The hardness kernel as the inverse of the softness kernel

Conventions and premises

At fixed nuclei the electronic energy is E[ρ] = F[ρ] + ∫v(r)ρ(r)dr. Here ρ is the electron number density, v is the potential energy of one electron in the external field, and F contains the kinetic and electron–electron energies. The electron number N = ∫ρ dr is a continuous variable. The hardness kernel is

η(r,r′) = δ²F/δρ(r)δρ(r′),

taken at the equilibrium density. The operator with this kernel is written K, so that (Kg)(r) = ∫η(r,r′)g(r′)dr′. The letter η without arguments is a number, the global hardness ∂²E/∂N² at fixed v, defined without a factor ½.

Functions are real, ⟨g|h⟩ = ∫gh dr and ⟨g|K|h⟩ = ⟨g|Kh⟩. The symbol 𝟙 denotes the function equal to 1 everywhere. A function g is called normalized if ⟨𝟙|g⟩ = ∫g dr = 1. The results hold under three premises.

(P1) F is twice continuously differentiable near the equilibrium density, in directions that change N as well as in those that conserve it, and the bound ρ ≥ 0 does not restrict the variations. K is then symmetric.

(P2) K maps the admitted density changes one to one onto the admitted potential changes, with a continuous inverse. Constant potentials are admitted.

(P3) K is positive definite: ⟨g|K|g⟩ > 0 for every nonzero g.

Problem 1. Which derivative inverts K?

Let μ be the chemical potential and u = v − μ. Show that the softness kernel s(r,r′) = −δρ(r)/δu(r′) is the inverse of η(r,r′).

Solution. Making E − μN stationary gives

δF/δρ(r) = μ − v(r) = −u(r).  (1)

▸ At the multiplier. Between neighbouring equilibrium states at fixed v the energy changes by ∫(δF/δρ + v)δρ dr = μ δN. Hence μ = ∂E/∂N and η = ∂μ/∂N.

▸ At the variable u. The left side of (1) is determined by ρ, so v and μ act on the density through their difference. By (P1), (P2) and the inverse function theorem, ρ is a differentiable functional of u near equilibrium, and s exists.

▸ At the inversion. Write s for the operator with kernel s(r,r′). The variation of (1) and the definition of s read

K δρ = −δu,  δρ = −s δu.  (2)

Inserting each relation into the other gives Ks δu = δu and sK δρ = δρ for arbitrary variations. The two minus signs cancel, and

∫η(r,r″)s(r″,r′)dr″ = δ(r − r′).  (3)

▸ At what s inherits. The inverse of a symmetric operator is symmetric. For a nonzero potential ψ put g = sψ; then ⟨ψ|s|ψ⟩ = ⟨g|K|g⟩ > 0. So s is positive definite too.

Problem 2. From two arguments to one, and to none

Express the Fukui function f(r) = ∂ρ(r)/∂N and the hardness η, both at fixed v, through s.

Solution. Keep v fixed and raise μ by δμ. Then δu = −δμ 𝟙, and (2) gives δρ = δμ s𝟙. This identifies the local softness σ = ∂ρ/∂μ and, after integration, the global softness S = ∂N/∂μ:

σ(r) = ∫s(r,r′)dr′,  S = ∫σ(r)dr = ⟨𝟙|s|𝟙⟩.  (4)

▸ At the division by S. Since s is positive definite, S > 0. The function N(μ) can therefore be inverted, and the chain rule gives

η = 1/S,  f(r) = σ(r)/S.  (5)

Integration of the second relation shows that f is normalized.

▸ At the shape of E(N). By (5) the curvature of E(N) is finite and positive. A functional for which E(N) is a straight segment, or has a kink, at the electron number considered must therefore violate at least one premise.

Problem 3. Why does r drop out?

Show that ∫η(r,r′)f(r′)dr′ has the same value at every r, find that value, and show that no other normalized function has this property.

Solution. By (4) and (5), f = η s𝟙. Apply K and use Ks𝟙 = 𝟙, which is (3):

∫η(r,r′)f(r′)dr′ = η at every r,  that is, Kf = η𝟙.  (6)

Multiply by f(r) and integrate. Because f is normalized,

η = ∫∫f(r)η(r,r′)f(r′)dr dr′ = ⟨f|K|f⟩.  (7)

▸ At the meaning of (6). Equation (1) says that δF/δρ + v has the same value μ everywhere. This must remain true after δN electrons are added. The added density f δN raises δF/δρ by (Kf)δN, so Kf has to equal the uniform rise of μ per electron.

▸ At uniqueness. Suppose Kg = λ𝟙 with a constant λ and a normalized g. Applying s gives g = λσ, and normalization gives λS = 1. Thus λ = η and g = f. One linear equation and the normalization determine both f and η.

Problem 4. From a stationary point to a minimum

Show that f minimizes ⟨g|K|g⟩ among all normalized g.

Solution. Write g = f + h. Both g and f are normalized, so ⟨𝟙|h⟩ = 0. By the symmetry of K,

⟨g|K|g⟩ = ⟨f|K|f⟩ + 2⟨h|K|f⟩ + ⟨h|K|h⟩.

The first term is η by (7). The second is 2η⟨h|𝟙⟩ = 0 by (6). What remains is

⟨g|K|g⟩ = η + ⟨h|K|h⟩.  (8)

By (P3) the last term is positive unless h = 0. The minimum is η, and it is reached at g = f and nowhere else. Each normalized trial function gives an upper bound on η, with an error quadratic in the error of the function.

▸ At the quantity being minimized. Add δN electrons in the prescribed shape g. By (1), the energy changes through second order by

μ δN + ½⟨g|K|g⟩(δN)².

The first-order term is the same for every normalized shape. The choice is made at second order, where f is the shape of lowest energy.

▸ At the word "normalized". The constraint ∫g dr = 1 is linear, and its Lagrange condition is Kg = λ𝟙. The constraint ∫g² dr = 1 would lead to the eigenvalue equation Kg = λg instead. By (6), f is an eigenfunction of K if and only if it is constant.

Problem 5. A kernel that can be inverted by hand

On the interval 0 ≤ ξ ≤ 1 of a dimensionless coordinate take the model kernel

η(ξ,ξ′) = γ(1 + ξ)δ(ξ − ξ′) + U,

with positive energies γ and U. Find s, f and η, and try g = 1 in (8).

Solution. The equation Kg = ψ reads γ(1 + ξ)g + UG = ψ, where G = ∫g dξ. Divide by 1 + ξ and integrate. With L = ln 2 this gives (γ + UL)G = ∫ψ/(1 + ξ) dξ. Substituting G back and reading off the coefficient of ψ yields

s(ξ,ξ′) = δ(ξ − ξ′)/[γ(1 + ξ)] − U/[γ(γ + UL)(1 + ξ)(1 + ξ′)].

One integration gives σ = 1/[(γ + UL)(1 + ξ)], and a second gives S = L/(γ + UL). Hence

f(ξ) = 1/[L(1 + ξ)],  η = U + γ/L.

▸ At the constancy. In Kf = γ(1 + ξ)f + U the position dependence of f cancels that of the kernel and leaves γ/L + U, as (6) requires.

▸ At the bound. The uniform trial function gives U + 3γ/2, which exceeds η by (3/2 − 1/L)γ = 0.0573γ. The constant U adds the same amount to the quadratic form of every normalized g, so it shifts η and leaves f unchanged.

Problem 6. What changes when N is held fixed?

Find the response kernel χ(r,r′) = δρ(r)/δv(r′) at fixed N, and decide whether −χ can replace s in (3).

Solution. For a general change, (2) gives δρ = −s δv + σ δμ. Integrate, use the symmetry of s and require δN = 0:

0 = −⟨σ|δv⟩ + S δμ,  so  δμ = ⟨f|δv⟩.

Putting this shift of μ back into δρ gives the Berkowitz–Parr relation

χ(r,r′) = −s(r,r′) + S f(r)f(r′).  (9)

▸ At the missing inverse. From (9), χ𝟙 = −σ + Sf = 0. A constant potential moves no density at fixed N, so χ has no inverse on a space that contains the constants, and −χ cannot replace s. The kernel s describes the response at fixed μ, where electrons may enter or leave. It consists of the redistribution −χ and the term S f(r)f(r′), which carries the change of N.

Problem 7. From the kernel to a charge-equilibration matrix

Restrict the density to ρ = ρ₀ + Σ nᵢφᵢ. Here ρ₀ is a reference density of neutral atoms, and the φᵢ are fixed, normalized, linearly independent functions, one for each atom. Expand the energy to second order and solve for the nᵢ.

Solution. The number nᵢ counts the excess electrons on atom i, whose charge is qᵢ = −e nᵢ with e > 0. The total excess is ΔN = Σ nᵢ. The expansion defines the model

E = E₀ − Σ xᵢnᵢ + ½ Σᵢⱼ Kᵢⱼnᵢnⱼ.  (10)

The site electronegativities are xᵢ = −⟨φᵢ|δF/δρ + v⟩ and the hardness matrix is Kᵢⱼ = ⟨φᵢ|K|φⱼ⟩, both taken at ρ₀.

▸ At the translation. Because each φᵢ is normalized, the integral of Σ gᵢφᵢ is Σ gᵢ. Integrals become sums, brackets become dot products, and 𝟙 becomes (1, …, 1). A positive definite matrix satisfies the premises, so (2) to (9) carry over. The matrix s is K⁻¹, its row sums are the σᵢ, and the sum of all its entries is S.

▸ At the charges. The equilibrium condition is Kn − x = μ𝟙, so n = sx + μσ. Summing the components gives ΔN = σ·x + Sμ. With (5) and (9),

μ = −f·x + η ΔN,  n = f ΔN − χx.  (11)

The electronegativity −μ of the neutral molecule is thus the average of the xᵢ with weights fᵢ. The xᵢ set the charges of the neutral molecule, while f and η are fixed by K.

▸ At whole electrons. Integrating μ over ΔN gives E(ΔN) = E(0) − (f·x)ΔN + ½η(ΔN)². Within this model the finite difference E(1) + E(−1) − 2E(0) therefore equals η.

Problem 8. Which statement needs which premise?

In any energy unit, let K have the rows (1, κ) and (κ, 4), with κ² ≠ 4 and κ ≠ 5/2. Examine κ = 3/2, 9/4 and 3.

Solution. The inverse has the rows (4, −κ) and (−κ, 1), each divided by 4 − κ². Summing its entries gives

f = (4 − κ, 1 − κ)/(5 − 2κ),  η = (4 − κ²)/(5 − 2κ).

The steps from (5) to the identity (8) use symmetry, invertibility and S ≠ 0, so they apply in all three cases. A vector of zero sum has the form h = t(1, −1), and h·Kh = (5 − 2κ)t².

▸ At κ = 3/2. The matrix is positive definite, f = (5/4, −1/4) and η = 7/8. A component of f can be negative in a stable system. The minimization in Problem 4 must therefore admit trial functions of either sign.

▸ At κ = 9/4. The determinant is negative and (P3) fails, but h·Kh = t²/2 is positive for t ≠ 0. The vector f = (7/2, −5/2) still minimizes the form, with η = −17/8. Positivity on changes of zero sum suffices for the minimum; it does not ensure η > 0.

▸ At κ = 3. Now h·Kh = −t². The vector f = (−1, 2) satisfies (6) and (7) with η = 5, and it maximizes the form. The minimum principle does not follow from invertibility without a stability premise.

Problem 9. Differentiating with respect to a model parameter

Let the positive definite matrix K depend smoothly on a parameter λ. Find dη/dλ and df/dλ.

Solution. Differentiate (6):

(dK/dλ)f + K(df/dλ) = (dη/dλ)𝟙.

Take the dot product with f. The second term becomes η𝟙·(df/dλ), which vanishes because the components of f sum to 1 for every λ. This gives dη/dλ. Next apply s to the differentiated equation, which gives df/dλ = (dη/dλ)Sf − s(dK/dλ)f. Insert dη/dλ and use (9):

dη/dλ = f·(dK/dλ)f,  df/dλ = χ(dK/dλ)f.  (12)

▸ At the absent term. The derivative of η contains no derivative of f, because f is a stationary point of the form under a constraint that does not depend on λ. The change of f is a redistribution at fixed total, and the fixed-N kernel χ governs it.

Problem 10. The matrix of a symmetric triatomic molecule

Order the sites of H₂O as O, H, H, with equivalent hydrogen atoms. The hardness matrix then has the rows

(a, b, b)
(b, J, c)
(b, c, J).

Find f, η and s in closed form, together with the conditions for (P3).

Solution. Define m = (J + c)/2 and D = a + m − 2b, and take D ≠ 0. Try f = (f_O, f_H, f_H). Equation (6) becomes

a f_O + 2b f_H = η,  b f_O + 2m f_H = η.

Subtraction gives (a − b)f_O = 2(m − b)f_H. With f_O + 2f_H = 1,

f_O = (m − b)/D,  f_H = (a − b)/(2D),  η = (am − b²)/D.  (13)

▸ At the other two directions. The vectors of zero sum are spanned by p = (1, −1/2, −1/2), which moves electrons from both hydrogens to oxygen, and w = (0, 1, −1), which moves them between the hydrogens. Multiplication gives Kp = (a − b, b − m, b − m) and Kw = (J − c)w. Hence p·Kp = D, w·Kw = 2(J − c) and p·Kw = 0. By (6), p·Kf and w·Kf vanish as well.

Any vector can be written g = zf + tp + yw, where z is the sum of its components, and the form is diagonal in these coordinates:

g·Kg = ηz² + Dt² + 2(J − c)y².  (14)

So (P3) holds if and only if η > 0, D > 0 and J > c. For z = 1, (14) is (8) written out, with t = g₁ − f_O and y = (g₂ − g₃)/2.

▸ At the inverse. Under these conditions, with ᵀ marking the transpose of a column vector,

s = ffᵀ/η + ppᵀ/D + wwᵀ/[2(J − c)].  (15)

To verify this, apply the right side to Kf, Kp and Kw. It returns f, p and w, which form a basis. Comparison with (9) shows that the last two terms of (15) are −χ. For x = (x_O, x_H, x_H), equation (11) then gives the neutral molecule the populations n = p(x_O − x_H)/D.

Problem 11. Numbers for a model of H₂O

All parameters here are assumed, and the results belong to the model. Take the diagonal elements a = 13 eV and J = 14 eV, the electronegativities x_O = 8 eV and x_H = 5 eV, the bond length R = 1.0 Å and the bond angle θ = 105°. For sites a distance Rᵢⱼ apart assume the softened Coulomb interaction

Kᵢⱼ = k/√(Rᵢⱼ² + ℓᵢⱼ²),  ℓᵢⱼ = 2k/(Kᵢᵢ + Kⱼⱼ),

where k = e²/(4πε₀) = 14.40 eV Å. Find s, f, η and the charges, differentiate with respect to θ, and check (6) to (8).

Solution. The hydrogen atoms are 2R sin(θ/2) = 1.587 Å apart. The couplings are b = 9.849 eV and c = 7.615 eV, so m = 10.808 eV.

▸ At stability. The three coefficients of (14) are η = 10.584 eV, D = 4.110 eV and 2(J − c) = 12.770 eV. All are positive, so the premises hold.

▸ At the softness matrix. Equation (15) gives these rows, in eV⁻¹:

(0.24843, -0.11319, -0.11319)
(-0.11319, 0.15302, -0.00360)
(-0.11319, -0.00360, 0.15302).

The row sums are σ_O = 0.02204 eV⁻¹ and σ_H = 0.03622 eV⁻¹. Their total is S = σ_O + 2σ_H = 0.09448 eV⁻¹. By (5), η = 10.584 eV, f_O = 0.2333 and f_H = 0.3833, in agreement with (13).

▸ At the off-diagonal elements. Inverting the diagonal of K by itself would give the softness 1/a + 2/J = 0.220 eV⁻¹, more than twice S. It would also give oxygen a larger share of an added electron than either hydrogen, since a < J. By (13), the full matrix has f_O < f_H when J + c < a + b, and the assumed parameters meet this condition. The couplings reverse the order of the sites.

▸ At the charges. The neutral molecule has q_O = −0.730e and q_H = +0.365e, and its chemical potential from (11) is μ = −5.70 eV. Adding ΔN electrons changes these charges by −e f_O ΔN and −e f_H ΔN and raises μ by η ΔN.

▸ At the bond angle. At fixed R the angle enters K through c. The squared H–H distance is 2R²(1 − cos θ), so

dc/dθ = −c³R² sin θ/k² = −2.06 eV/rad.

The vector (dK/dθ)f is (0, f_H, f_H)dc/dθ. Equations (12) and (15) then give

dη/dθ = 2f_H² dc/dθ = −0.605 eV/rad,
df_O/dθ = (f_H/D)dc/dθ = −0.192 per radian.

Opening the angle lowers the hardness of the model and shifts the Fukui weight from oxygen to the hydrogens.

▸ At the constancy. The oxygen row and a hydrogen row of Kf are

a f_O + 2b f_H = (3.033 + 7.551) eV = 10.584 eV,
b f_O + (J + c)f_H = (2.298 + 8.286) eV = 10.584 eV.

Different terms add up to the same η, which is (6). Weighting the three rows with f_O, f_H and f_H, whose sum is 1, gives f·Kf = η, which is (7).

▸ At the minimum. For three normalized trial vectors, direct multiplication gives g·Kg, and (14) gives the excess Dt² + 2(J − c)y² over η.

Equal shares, g = (1/3, 1/3, 1/3): g·Kg = 10.625 eV, excess 0.041 eV.
All on oxygen, g = (1, 0, 0): g·Kg = 13.000 eV, excess 2.416 eV.
All on one hydrogen, g = (0, 1, 0): g·Kg = 14.000 eV, excess 3.416 eV.

Each value lies above η by its excess, as (8) requires. The minimum over all normalized vectors is η = 10.584 eV, reached at f = (0.2333, 0.3833, 0.3833), the normalized row sums of the inverse hardness matrix.

The plot compares the form g·Kg with the oxygen and hydrogen rows of Kg as the oxygen share g_O varies, with each hydrogen taking (1 − g_O)/2 and K held at the assumed parameters (θ = 105°). The two rows are straight lines that cross only at g_O = f_O = 0.2333, where both equal η = 10.584 eV, as (6) requires. The parabola g·Kg passes through the same point and has its minimum there, which is (7) and (8).

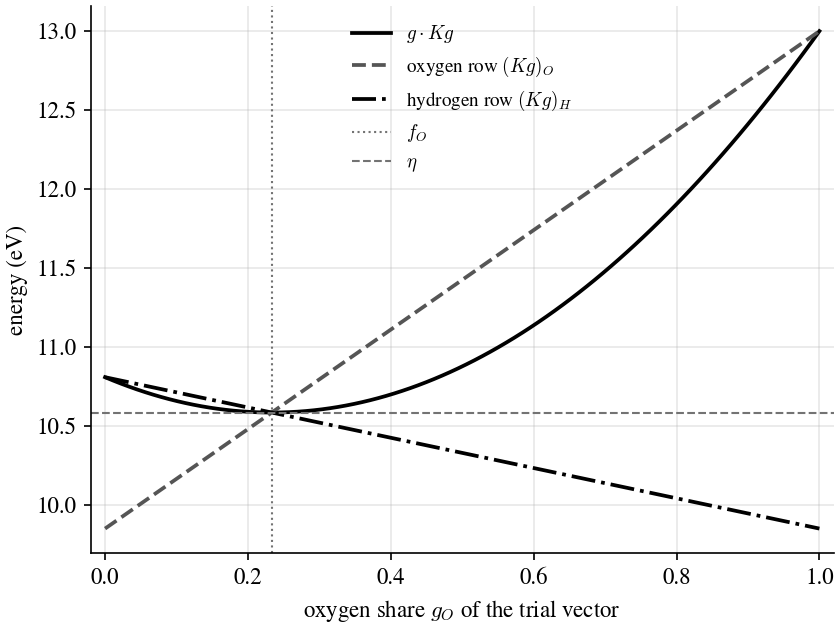

